\textbf{Student.} Shot noise is white, and the base and collector currents of a bipolar transistor are carried by different particles. How can a delay colour one noise and correlate it with the other?

\textbf{Lecturer.} Take a model npn transistor with these premises. Electrons and holes cross the emitter--base junction as independent Poisson streams of rates $I_C/q$ and $I_B/q$, where $q$ is the elementary charge. Each crossing is a current impulse. Every electron produces a second impulse, at the collector, a time $\tau$ later. The terminal voltages are fixed, and the three terminal currents, all counted into the device, sum to zero. Spectra are one-sided and phasors vary as $e^{j\omega t}$, with $\omega=2\pi f$, so the delay multiplies by $e^{-j\theta}$, where $\theta=\omega\tau$.

An electron injected at $t=0$ gives the emitter current $-q\delta(t)$ and the collector current $q\delta(t-\tau)$. That leaves $q\delta(t)-q\delta(t-\tau)$ for the base.

\textbf{Student.} But that electron never leaves through the base.

\textbf{Lecturer.} And its two base impulses carry no net charge. Their Fourier transform still differs from zero: an electron has $U_c=qe^{-j\theta}$ and $U_b=q(1-e^{-j\theta})$, while a hole has $U_c=0$ and $U_b=q$. By Carson's theorem, independent pulses arriving as a Poisson stream of rate $\nu$ have the spectra $2\nu\langle U_mU_n^*\rangle$. Adding the two streams gives
\begin{equation}\label{eq:spectra}
\begin{aligned}
S_c&=2qI_C,\\
S_b&=2qI_B+2qI_C\,|1-e^{-j\theta}|^2,\\
S_{cb}&=\langle i_ci_b^*\rangle=2qI_C\,(e^{-j\theta}-1).
\end{aligned}
\end{equation}
Reversing one current changes the sign of $S_{cb}$; the opposite time convention conjugates it.

\textbf{Student.} I count five quantities, $q$, $I_C$, $I_B$, $\omega$ and $\tau$, and two dimensions, charge and time. So I expect three dimensionless parameters.

\textbf{Lecturer.} They are $\theta$, the current gain $\beta=I_C/I_B$, and the mean number of electrons in transit, $N=I_C\tau/q$. But Poisson spectra are linear in the rates. Scaling both currents together changes $N$ and leaves the ratios $s=S/(2qI_C)$ unchanged, so $N$ drops out. With $|1-e^{-j\theta}|^2=4\sin^2(\theta/2)$, the base spectrum and the correlation coefficient $c=S_{cb}/\sqrt{S_bS_c}$ obey
\begin{equation}\label{eq:x}
S_b=2qI_B(1+x),\qquad |c|^2=\frac{x}{1+x},\qquad x=4\beta\sin^2\frac{\theta}{2}.
\end{equation}
One combination governs both, and frequency and delay enter through their product.

\textbf{Student.} Then for $\theta\ll1$ I drop the delay and have two independent white sources.

\textbf{Lecturer.} Expand before you drop it:
\begin{equation}\label{eq:small}
s_b=\frac1\beta+\theta^2-\frac{\theta^4}{12}+O(\theta^6),\qquad
s_{cb}=-j\theta-\frac{\theta^2}{2}+O(\theta^3).
\end{equation}
The term $\theta^2$ competes with $1/\beta$, not with one. The crossover is at $x=1$, where the base noise has doubled and $|c|^2=1/2$. Its lowest solution is
\begin{equation}\label{eq:cross}
\theta_x=2\arcsin\frac{1}{2\sqrt\beta}
=\frac{1}{\sqrt\beta}\left[1+\frac{1}{24\beta}+O(\beta^{-2})\right].
\end{equation}
Your independent sources require $\theta\ll\theta_x$. For large $\beta$ there is a window $\beta^{-1/2}\ll\theta\ll1$ in which the phase lag is small and yet the delay term dominates: there $S_b\simeq2qI_C\omega^2\tau^2$, independent of $I_B$.

\textbf{Student.} So a higher gain makes the delay matter sooner?

\textbf{Lecturer.} Yes, because it lowers the white floor. At a fixed $\theta$ that is not a multiple of $2\pi$, small and large gain mean small and large $x$, and the binomial series applied to \eqref{eq:x} gives
\begin{equation}\label{eq:gain}
|c|=
\begin{cases}
\sqrt{x}\,\left[1-\dfrac{x}{2}+O(x^2)\right], & x\ll1,\\[2ex]
1-\dfrac{1}{2x}+O(x^{-2}), & x\gg1.
\end{cases}
\end{equation}
Since $x\le4\beta$, there is no crossover for $\beta<1/4$. The limits also fail to commute: taking $\theta\to0$ first gives $|c|=0$, whereas taking $\beta\to\infty$ first gives $|c|=1$.

\textbf{Student.} The leading term of $s_{cb}$ in \eqref{eq:small} is imaginary. May I treat $c$ as imaginary throughout?

\textbf{Lecturer.} The phase has its own crossover, independent of $\beta$. Factor out half the delay:
\begin{equation}\label{eq:phase}
s_{cb}=2\sin\frac{\theta}{2}\;e^{-j(\pi+\theta)/2}.
\end{equation}
For $0<\theta<2\pi$ the phase is $-\pi/2-\theta/2$. The real part divided by the imaginary part is $\tan(\theta/2)$, which first reaches one at $\theta=\pi/2$. At $\theta=\pi$ the cross spectrum is real and negative, and the base noise peaks, with $s_b\simeq1/\beta+4-(\theta-\pi)^2$ nearby.

\textbf{Student.} That is up to $8qI_C$ of extra base noise, from a delay that contains nothing random.

\textbf{Lecturer.} It is a filtered copy of the collector noise. The combination $i_b-ki_c$ has the spectrum $S_b-2\,\mathrm{Re}(kS_{cb})+|k|^2S_c$, which is smallest for $k=S_{cb}^*/S_c=e^{j\theta}-1$. What remains is the residual
\begin{equation}\label{eq:res}
S_r=S_b-\frac{|S_{cb}|^2}{S_c}=2qI_B
\end{equation}
at every frequency. If you keep the extra base noise but discard the correlation, you overstate this residual by the factor $1+x$.

\textbf{Student.} Now let $\theta$ grow. Equation \eqref{eq:spectra} is periodic, and the correlation vanishes again at every multiple of $2\pi$. There is no high-frequency limit.

\textbf{Lecturer.} That follows from giving all electrons the same delay. Relax the premise: let each draw its delay $T$ independently and uniformly from $\tau-a$ to $\tau+a$, with $0<a\le\tau$. This adds the parameter $u=\omega a$. The average in Carson's theorem now contains
\begin{equation}
\langle e^{-j\omega T}\rangle=\frac{1}{2a}\int_{\tau-a}^{\tau+a}e^{-j\omega T}\,dT=e^{-j\theta}\,\frac{\sin u}{u}.
\end{equation}
Since $|U_c|^2=q^2$ for any delay, $s_c$ stays equal to one, while
\begin{equation}\label{eq:spread}
\begin{aligned}
s_b&=\frac1\beta+2-2\cos\theta\,\frac{\sin u}{u},\\
s_{cb}&=e^{-j\theta}\,\frac{\sin u}{u}-1,\\
s_r&=\frac1\beta+1-\frac{\sin^2u}{u^2}.
\end{aligned}
\end{equation}
For $u\gg1$ the oscillations decay as $1/u$, so $s_b\to2+1/\beta$ and $s_{cb}\to-1$. Expanding $|s_{cb}|^2/s_b$ in $\sin u/u$ gives
\begin{equation}
|c|^2=\frac{\beta}{2\beta+1}-\frac{2\beta(\beta+1)}{(2\beta+1)^2}\cos\theta\,\frac{\sin u}{u}+O(u^{-2}).
\end{equation}
The correlation survives because each collector impulse coincides with an opposite base impulse, whatever its delay.

\textbf{Student.} And for $u\ll1$ I recover the pure delay?

\textbf{Lecturer.} As $u\to0$ you do, but the residual again has $1/\beta$ as its yardstick:
\begin{equation}
s_r=\frac1\beta+\frac{u^2}{3}-\frac{2u^4}{45}+O(u^6).
\end{equation}
It doubles when the terms in $u$ add up to $1/\beta$. For large $\beta$, inverting the series places this crossover at
\begin{equation}\label{eq:ur}
u_r=\sqrt{\frac3\beta}\left[1+\frac{1}{5\beta}+O(\beta^{-2})\right].
\end{equation}
Thus \eqref{eq:res} requires $u\ll u_r$. The mean delay does not appear in $s_r$; the spread does.

\textbf{Student.} Where does a silicon transistor with $\tau=10$ ps stand at $f=5$ GHz?

\textbf{Lecturer.} For our model of it, assume $I_C=1$ mA and $\beta=100$; the numbers that depend on these belong to the model. Then $\theta=0.314$, and the pure delay gives
\begin{equation}
\begin{aligned}
S_c&=320\ \mathrm{pA^2/Hz},\\
S_b&=34.6\ \mathrm{pA^2/Hz},\\
2qI_B&=3.20\ \mathrm{pA^2/Hz},\\
S_{cb}&=(-15.7-99.0\,j)\ \mathrm{pA^2/Hz}.
\end{aligned}
\end{equation}
Here $x=9.789$. The leading term $\beta\theta^2$ gives $9.870$, and its correction in \eqref{eq:small} brings that to $9.788$. The correlation coefficient has magnitude $0.953$, against $0.949$ from the large-$x$ form of \eqref{eq:gain}, and phase $-99^\circ$.

The crossover \eqref{eq:cross} lies at 1.59 GHz, the phase crossover at 25 GHz and the peak of the base noise at 50 GHz. Your operating point is between the first two: the delay term dominates the base noise, and the cross spectrum is mainly imaginary.

\textbf{Student.} And with a spread of delays?

\textbf{Lecturer.} Assume $a=3$ ps, so that $u=0.0942$. The scale $u=1$ for the decay of the oscillations lies at 53.1 GHz, but the crossover \eqref{eq:ur} comes already at 9.21 GHz. At 5 GHz, \eqref{eq:spread} gives $|c|=0.940$ and a residual of $1.30$ times $2qI_B$. At this frequency the spread lowers the correlation and raises the part of the base noise that no multiple of the collector noise can cancel.

The plot below follows the base noise $s_b$ and the residual $s_r$ up to the pure-delay peak at 50 GHz, for $\tau=10$ ps and $\beta=100$, both without a spread and with $a=3$ ps. With a pure delay the base noise has doubled at 1.59 GHz and goes on rising, while the residual stays on the floor $1/\beta$. The spread changes the base noise little in this range, but it lifts the residual off that floor, doubling it at 9.21 GHz.

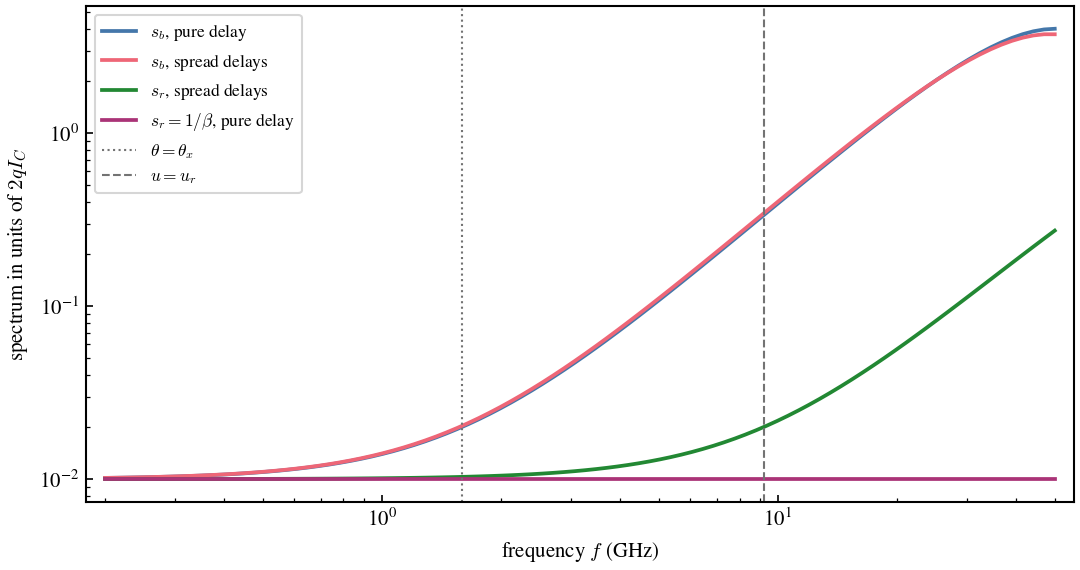

